# NF₃ conversion in a stirred source with molar expansion

**Result.** A feed with mole fraction $y$ of NF₃ in Ar ($0<y\le1$) enters a perfectly stirred plasma source at total molecule rate $Q$. With the net reaction $\mathrm{NF_3}\to\tfrac12\mathrm{N_2}+3\mathrm{F}$, the steady-state conversion $X$ obeys

$$X\left(1+\tfrac52yX\right)=Da\,(1-X),\qquad Da=\frac{k_dn_eVN}{Q},$$

$$X=\frac{2Da}{1+Da+\sqrt{(1+Da)^2+10\,y\,Da}}<\frac{Da}{1+Da}.$$

Here $k_d$ is the rate coefficient of electron-impact dissociation, $n_e$ the electron density, $V$ the plasma volume and $N=p/(k_BT)$ the total gas density at pressure $p$ and gas temperature $T$.

**Premises.** The gas is ideal, and $p$, $T$ and $n_e$ are uniform in $V$. NF₃ is lost at the rate $k_dn_e$ per molecule. Each dissociated molecule leaves as N₂ and atomic F in the stated ratio. Charged particles are left out of the gas count.

## Proof

Per unit time, $yQX$ molecules of NF₃ react. The outlet carries $yQ(1-X)$ of NF₃, $(1-y)Q$ of Ar, $\tfrac12yQX$ of N₂ and $3yQX$ of F. The sum is

$$Q_{\rm out}=Q\left(1+\tfrac52yX\right).$$

In a stirred source the gas inside has the outlet composition, so the NF₃ density is

$$n=N\,\frac{yQ(1-X)}{Q_{\rm out}}=N\,\frac{y(1-X)}{1+\frac52yX}.$$

Setting the loss $k_dn_eVn$ equal to $yQX$ and dividing by $yQ$ gives the first equation. It is a quadratic in $X$, and its positive root is the closed form above.

For the inequality, write the equation as $X/(1-X)=Da/(1+\tfrac52yX)$. The right side is less than $Da$ for $y>0$, and $X/(1-X)$ increases with $X$. Hence $X<Da/(1+Da)$.

## Question

A model source runs on undiluted NF₃ ($y=1$) at 6 slm with an assumed $Da=$ 1. How do the conversion and the output of atomic F respond to each of these changes, made separately from this base case?

- **A.** The NF₃ flow is halved.
- **B.** An Ar flow of 6 slm is added to the unchanged NF₃ flow.
- **C.** Half of the NF₃ is replaced by Ar at unchanged total flow.
- **D.** The pressure is doubled.

The quantities $k_dn_e$, $V$ and $T$ are held fixed throughout, and $p$ is held fixed in A to C. Flows in slm are particle rates in one common unit: 1 slm of F atoms has as many particles per minute as 1 slm of NF₃.

## Answer by reasoning

Let $\Phi=yQ$ be the NF₃ feed, $K=k_dn_eVN$, and $J=3\Phi X$ the output of atomic F. Multiplying the result by $Q$ gives

$$X\left(Q+\tfrac52\Phi X\right)=K(1-X).$$

The left side rises with $X$ and the right side falls, so a change that lowers the left side at given $X$, or raises $K$, raises $X$.

**A.** $Q$ and $\Phi$ are halved together, so $X$ rises. With $\Phi=Q$, the equation gives $\Phi X=K(1-X)/(1+\tfrac52X)$, which falls as $X$ rises. Thus $J$ falls, but to more than half, and $X$ less than doubles.

**B.** $Q$ doubles at fixed $\Phi$, so $X$ falls. In $X=K(1-X)/(Q+\tfrac52\Phi X)$ the numerator then rises and the denominator less than doubles. Both $X$ and $J$ therefore keep more than half of their base values.

**C.** $\Phi$ is halved at fixed $Q$ and $K$, so $X$ rises, but stays below $Da/(1+Da)=\tfrac12$. Since $Q+\tfrac52\Phi X=K(1-X)/X$ falls, $\Phi X$ falls too. Thus $J$ drops, but to more than half. The rise in $X$ comes from reduced expansion, because $Da$ is unchanged.

**D.** $K$ doubles through $N$, so $X$ rises. The ratio $X/K=(1-X)/(Q+\tfrac52\Phi X)$ falls, so $X$ less than doubles. With $\Phi$ fixed, $J$ rises by the same factor as $X$.

## Answer by calculation

The closed form gives the following values; the ratios refer to the base case.

| Case | $y$ | $Da$ | $X$ | $X/X_{\rm base}$ | $J$ (slm) | $J/J_{\rm base}$ |
|---|---|---|---|---|---|---|
| Base | 1 | 1 | 0.348 | 1 | 6.27 | 1 |
| A | 1 | 2 | 0.477 | 1.37 | 4.29 | 0.685 |
| B | 0.500 | 0.500 | 0.272 | 0.780 | 4.89 | 0.780 |
| C | 1/2 | 1 | 0.400 | 1.15 | 3.60 | 0.574 |
| D | 1 | 2 | 0.477 | 1.37 | 8.59 | 1.37 |

Every sign and bound agrees with the reasoning. A and D share $y$ and $Da$, hence also $X$, but D has twice the NF₃ feed and so twice the output of atomic F. Dilution raises the conversion in C, where Ar replaces NF₃, and lowers it in B, where Ar adds to the total flow.

The closed form that gives the values in the table is plotted here against $Da$ for $y=1$ and $y=1/2$, together with the bound $Da/(1+Da)$ and the cases as points. From the base case, A and D move up along the curve for undiluted NF₃, while C moves straight up to the curve for $y=1/2$. B lies on that same curve, but at half the base value of $Da$, and so ends below the base case.

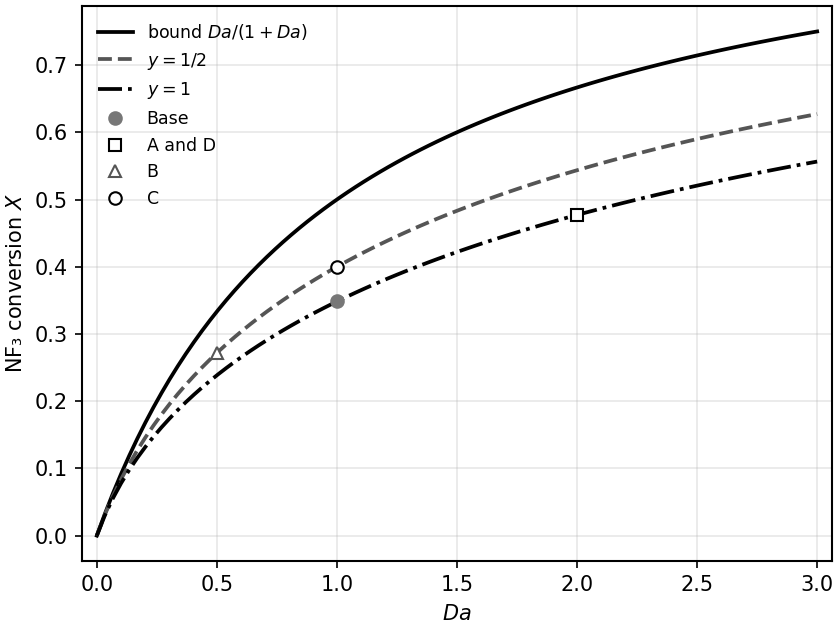

